Dear colleague,

When an ion passes several atoms at once, a trajectory code may compute each encounter as a separate binary collision and then add the momentum transfers as vectors. This sum conserves momentum, but it changes the total kinetic energy by a definite amount: the sum of the scalar products of all pairs of transfers, divided by the ion mass. Below I derive that amount, its sign and its bounds, and evaluate it for a phosphorus ion crossing a ring of six silicon-mass atoms.

## Premises and notation

The ion has mass $M_1$, initial velocity $\mathbf v$ and momentum $\mathbf P=M_1\mathbf v$. Its initial kinetic energy is $E_0=P^2/2M_1$. The $n$ atoms have masses $m_i$ and are initially at rest. The premises are these.

1. The motion is nonrelativistic, and no energy goes into electronic excitation.
2. Each encounter is computed as if the other atoms were absent. The ion enters each one with the same momentum $\mathbf P$.
3. Each separate encounter is elastic. The interaction energy is zero before and after it, so kinetic energy alone enters the balance.
4. The momentum $\mathbf q_i$ received by atom $i$ in its separate encounter is kept. The ion is then assigned the final momentum $\mathbf P-\mathbf Q$, where $\mathbf Q=\sum_i\mathbf q_i$.

I define the energy defect $\Delta$ as the total final kinetic energy minus the initial one. A positive $\Delta$ is a surplus, and a negative $\Delta$ is a deficit.

## One collision

In the separate encounter with atom $i$, momentum conservation leaves the ion with $\mathbf P-\mathbf q_i$. Energy conservation then reads

$$\frac{P^2}{2M_1}=\frac{|\mathbf P-\mathbf q_i|^2}{2M_1}+\frac{q_i^2}{2m_i}.$$

Expanding the square gives $P^2-2\mathbf P\cdot\mathbf q_i+q_i^2$. The term $P^2/2M_1$ cancels, and what remains is

$$\mathbf v\cdot\mathbf q_i=\frac{q_i^2}{2M_1}+\frac{q_i^2}{2m_i}.\tag{1}$$

The left side is the momentum lost along the beam, multiplied by the initial speed. The right side shows what this pays for: the recoil energy $T_i=q_i^2/2m_i$ of the atom, and a further amount $q_i^2/2M_1$ that belongs to the ion. The second amount is the kinetic energy of the ion in the frame that moves with its initial velocity, because in that frame its final momentum is $-\mathbf q_i$.

## All collisions together

After the vector sum the total kinetic energy is

$$E_{\rm f}=\frac{|\mathbf P-\mathbf Q|^2}{2M_1}+\sum_i\frac{q_i^2}{2m_i}.$$

I expand the square and subtract $E_0$:

$$\Delta=-\mathbf v\cdot\mathbf Q+\frac{Q^2}{2M_1}+\sum_i\frac{q_i^2}{2m_i}.$$

Since $\mathbf v\cdot\mathbf Q=\sum_i\mathbf v\cdot\mathbf q_i$, equation (1) can be inserted for every atom. The recoil energies cancel, which gives

$$\Delta=\frac{1}{2M_1}\left(Q^2-\sum_i q_i^2\right).\tag{2}$$

The square of the vector sum is

$$Q^2=\sum_i q_i^2+2\sum_{i<j}\mathbf q_i\cdot\mathbf q_j,$$

where each pair is counted once in the last sum. Therefore

$$\boxed{\;\Delta=E_{\rm f}-E_0=\frac{1}{M_1}\sum_{i<j}\mathbf q_i\cdot\mathbf q_j\;}\tag{3}$$

The atomic masses do not appear explicitly in (3). They enter through the $\mathbf q_i$, which obey (1). The interaction potential also enters through the $\mathbf q_i$ alone.

Equation (2) explains the defect in terms of the ion's share in (1). The separate collisions charge the beam for $\sum_i q_i^2/2M_1$. The ion with the summed impulse holds $Q^2/2M_1$ in the moving frame. The difference between the amount held and the amount charged is $\Delta$.

## Where the error arises

The same result follows if the precomputed impulses are applied one after another. Suppose that the first $k-1$ impulses have been applied, so that the ion has momentum $\mathbf P-\mathbf S_{k-1}$ with $\mathbf S_{k-1}=\sum_{i<k}\mathbf q_i$. Applying $\mathbf q_k$ changes the total kinetic energy by

$$\delta_k=-\frac{(\mathbf P-\mathbf S_{k-1})\cdot\mathbf q_k}{M_1}+\frac{q_k^2}{2M_1}+\frac{q_k^2}{2m_k}.$$

By (1), the term with $\mathbf P$ cancels the two quadratic terms, so

$$\delta_k=\frac{\mathbf S_{k-1}\cdot\mathbf q_k}{M_1}.$$

The first step has no error because $\mathbf S_0=0$. A later step has an error whenever $\mathbf S_{k-1}\cdot\mathbf q_k\neq0$, because $\mathbf q_k$ was computed for an ion with momentum $\mathbf P$, while the ion now has momentum $\mathbf P-\mathbf S_{k-1}$. Summing $\delta_k$ over $k$ gives each pair once and reproduces (3). The total does not depend on the order of the atoms.

If each collision were instead recomputed from the updated ion momentum, every step would be elastic by construction and the sum of the steps would conserve energy. The defect thus comes from the shared initial state in premise 2.

## Sign and bounds

For two atoms, (3) is $\mathbf q_1\cdot\mathbf q_2/M_1$. Nonzero recoils at an acute angle to each other give a surplus, those at an obtuse angle give a deficit, and perpendicular ones give no defect.

For any number of atoms, (2) yields a lower bound, because $Q^2\ge0$. If at least one impulse is nonzero, (1) shows that $\mathbf v\cdot\mathbf Q>0$. Hence $\mathbf Q$ cannot vanish, and the bound is strict:

$$\Delta>-\sum_i\frac{q_i^2}{2M_1}=-\sum_i\frac{m_i}{M_1}T_i.\tag{4}$$

An upper bound follows from the identity

$$\sum_{i<j}|\mathbf q_i-\mathbf q_j|^2=n\sum_i q_i^2-Q^2.$$

Its left side is not negative, so $Q^2\le n\sum_i q_i^2$. Equation (2) then gives

$$\Delta\le\frac{n-1}{2M_1}\sum_i q_i^2.$$

## An ion on the axis of a ring

Let $n\ge2$ atoms of equal mass $m$ form a regular ring, with the ion travelling along its axis. Let the interaction be central and the same for all atoms. By symmetry every impulse has the same length $q$ and makes the same angle $\varphi$ with $\mathbf v$. The transverse components point along evenly spaced directions and add to zero, so $Q=nq\cos\varphi$. Equation (2) becomes

$$\Delta=\frac{nq^2}{2M_1}\left(n\cos^2\varphi-1\right).$$

The total recoil energy is $\sum_iT_i=nq^2/2m$. Dividing by it gives

$$\frac{\Delta}{\sum_iT_i}=\frac{m}{M_1}\left(n\cos^2\varphi-1\right).\tag{5}$$

For soft encounters the recoils become perpendicular to the beam, $\cos\varphi\to0$, and the ratio tends to $-m/M_1$. The deficit then vanishes in proportion to the recoil energy, so weakening the encounters does not remove the relative error in the ion's energy loss.

## What can be repaired, and at what price

Suppose you keep all the recoils $\mathbf q_i$. Momentum conservation then forces the ion momentum to be $\mathbf P-\mathbf Q$, and the energy is wrong by $\Delta$. The kinetic energy of this ion is

$$E_{\rm ion}=E_0+\Delta-\sum_iT_i,$$

since the atoms hold $\sum_iT_i$. With a deficit, the ion therefore loses more energy than the atoms receive.

Alternatively, keep the direction of $\mathbf P-\mathbf Q$, taken to be nonzero, but set the ion energy to $E_0-\sum_iT_i$, provided that this is positive. Energy is then conserved. The new momentum $p'$ satisfies $p'^2=|\mathbf P-\mathbf Q|^2-2M_1\Delta$. Factoring the difference of squares gives the momentum error

$$p'-|\mathbf P-\mathbf Q|=-\frac{2M_1\Delta}{p'+|\mathbf P-\mathbf Q|}.\tag{6}$$

This vanishes if and only if $\Delta=0$. With the recoils held fixed, a nonzero defect can thus be moved from the energy balance to the momentum balance, but it cannot be removed from both. To satisfy both balances, at least one recoil must change.

## Impulses for a model interaction

To put numbers into (3) we need the impulses. Let an atom of mass $m$ have impact parameter $b$, the distance from the atom to the ion's initial line of flight. Let $\hat{\mathbf n}$ be the beam direction and $\hat{\mathbf b}$ the transverse unit vector from that line towards the atom. The reduced mass is $\mu=M_1m/(M_1+m)$.

In an elastic collision the relative velocity keeps its magnitude $v$ and turns through the centre-of-mass angle $\theta$. For repulsion it turns away from the atom, so its final direction is $\hat{\mathbf n}\cos\theta-\hat{\mathbf b}\sin\theta$. The atom receives $\mu$ times the initial minus the final relative velocity:

$$\mathbf q=\mu v\left[(1-\cos\theta)\,\hat{\mathbf n}+\sin\theta\,\hat{\mathbf b}\right].\tag{7}$$

Its length is $2\mu v\sin(\theta/2)$, and its component along the beam is $2\mu v\sin^2(\theta/2)$. Hence $\cos\varphi=\sin(\theta/2)$. For six atoms around an ion on the axis, (5) therefore gives a deficit when $\theta$ is below 48.2 degrees and a surplus above it.

For the interaction I take the repulsive model potential $V(r)=C/r^2$ with $C>0$, because its deflection angle can be found in closed form. The energy of relative motion is $E_{\rm r}=\mu v^2/2=E_0m/(M_1+m)$, and the angular momentum is $\mu vb$. The centrifugal energy is then $E_{\rm r}b^2/r^2$, and energy conservation reads

$$\frac{\mu\dot r^2}{2}+\frac{E_{\rm r}b^2+C}{r^2}=E_{\rm r}.$$

Define $\rho^2=b^2+C/E_{\rm r}$. The equation becomes $\dot r^2=v^2(1-\rho^2/r^2)$. It is solved by $r^2=\rho^2+v^2t^2$, with closest approach at $t=0$: differentiation gives $r\dot r=v^2t$, and thus $\dot r^2=v^4t^2/r^2=v^2(r^2-\rho^2)/r^2$.

The line joining the particles turns at the rate $vb/r^2$. Over the whole encounter it turns through

$$\int_{-\infty}^{\infty}\frac{vb\,dt}{\rho^2+v^2t^2}=\frac{\pi b}{\rho}.$$

Without interaction it would turn through $\pi$. The deflection is the difference,

$$\theta=\pi\left(1-\frac{b}{\sqrt{b^2+C/E_{\rm r}}}\right).\tag{8}$$

## Illustration: a phosphorus ion in a sixfold ring

Take a P$^+$ ion of 500 eV and mass 30.974 amu. As a model of the ring in a silicon ⟨110⟩ channel, place six atoms of mass 28.086 amu at the corners of a regular hexagon perpendicular to the beam. The distance from centre to corner is an assumed 0.2 nm. The ion's line of flight is displaced from the centre by an assumed 0.05 nm towards one corner. The strength of the potential is an assumed $C=$ 0.200 eV nm². The resulting energies belong to this model.

Let $x$ point from the centre to the nearest atom A, let $y$ be the other transverse direction, and let $z$ point along the beam. Write $R$ for the centre-to-corner distance and $d$ for the displacement. Relative to the ion's line, A lies at $(R-d,0)$, the two B atoms at $(R/2-d,\pm\sqrt3R/2)$, the two C atoms at $(-R/2-d,\pm\sqrt3R/2)$, and the opposite atom D at $(-R-d,0)$. The lengths of these vectors are the impact parameters. Equation (8) gives the angles, and (7) gives the impulses. The table lists values per atom, with momentum components in percent of $P$.

| Atom | Number | $b$ (nm) | $\theta$ (degrees) | $q_x/P$ (%) | $\lvert q_y\rvert/P$ (%) | $q_z/P$ (%) | $T$ (eV) |
|---|---|---|---|---|---|---|---|
| A | 1 | 0.150 | 3.27 | 2.72 | 0 | 0.0776 | 0.407 |
| B | 2 | 0.180 | 2.29 | 0.526 | 1.82 | 0.0378 | 0.198 |
| C | 2 | 0.229 | 1.42 | −0.774 | 0.894 | 0.0147 | 0.0771 |
| D | 1 | 0.250 | 1.20 | −0.995 | 0 | 0.0104 | 0.0546 |

Because $P^2/M_1=2E_0$, equation (3) can be written as

$$\Delta=2E_0\sum_{i<j}\frac{\mathbf q_i\cdot\mathbf q_j}{P^2}.$$

The fifteen pairs of the ring give $\Delta=$ -0.841 eV, which is a deficit.

The direct energy count agrees. The six atoms carry 1.012 eV in total, and the ion with momentum $\mathbf P-\mathbf Q$ carries 498.146 eV. Together they hold 499.159 eV, compared with the initial 500 eV. The lower bound (4) is -0.918 eV, and the defect lies above it.

Relative to the initial energy, the deficit is 0.168 percent. Relative to the energy given to the atoms, it is 83.1 percent. The second ratio matters for the stopping of the ion: the vector sum takes 1.854 eV from it, although the atoms receive 1.012 eV. If the ion's energy is reset to close the energy balance, (6) gives a momentum error of 0.0842 percent of $P$, directed along the ion's final motion.

The defect turns from a surplus into a deficit as the ion energy rises, for an ion on the axis at 12.2 eV. The curves show $\Delta/\sum_iT_i$ against $E_0$ for three displacements $d$ towards a corner, with the masses, $R=$ 0.2 nm and $C=$ 0.200 eV nm² held fixed. Towards high energy the ratio for the ion on the axis approaches $-m/M_1$, while the ratios for the displaced ions stay above this value.

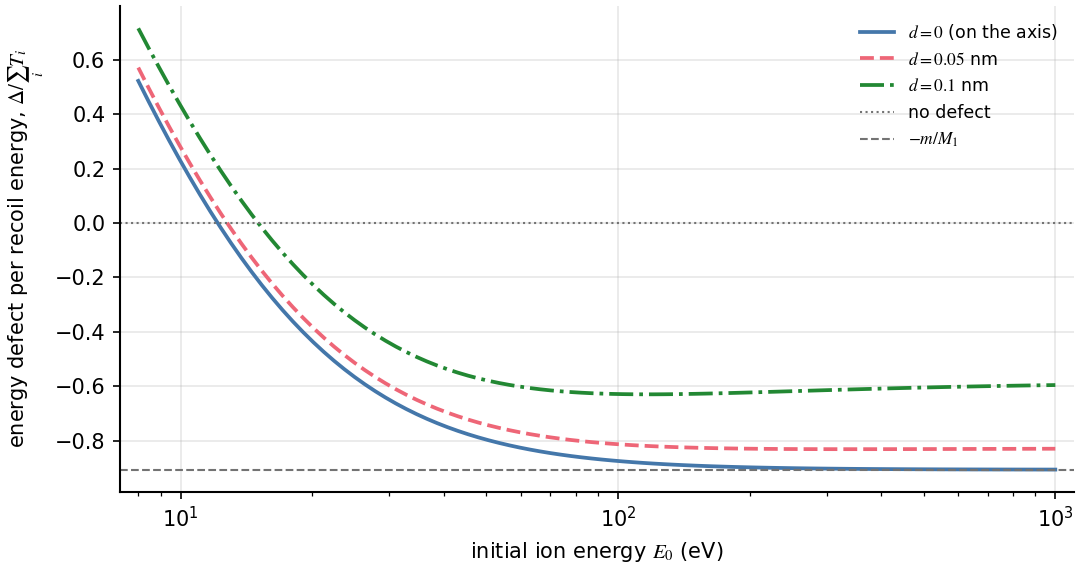

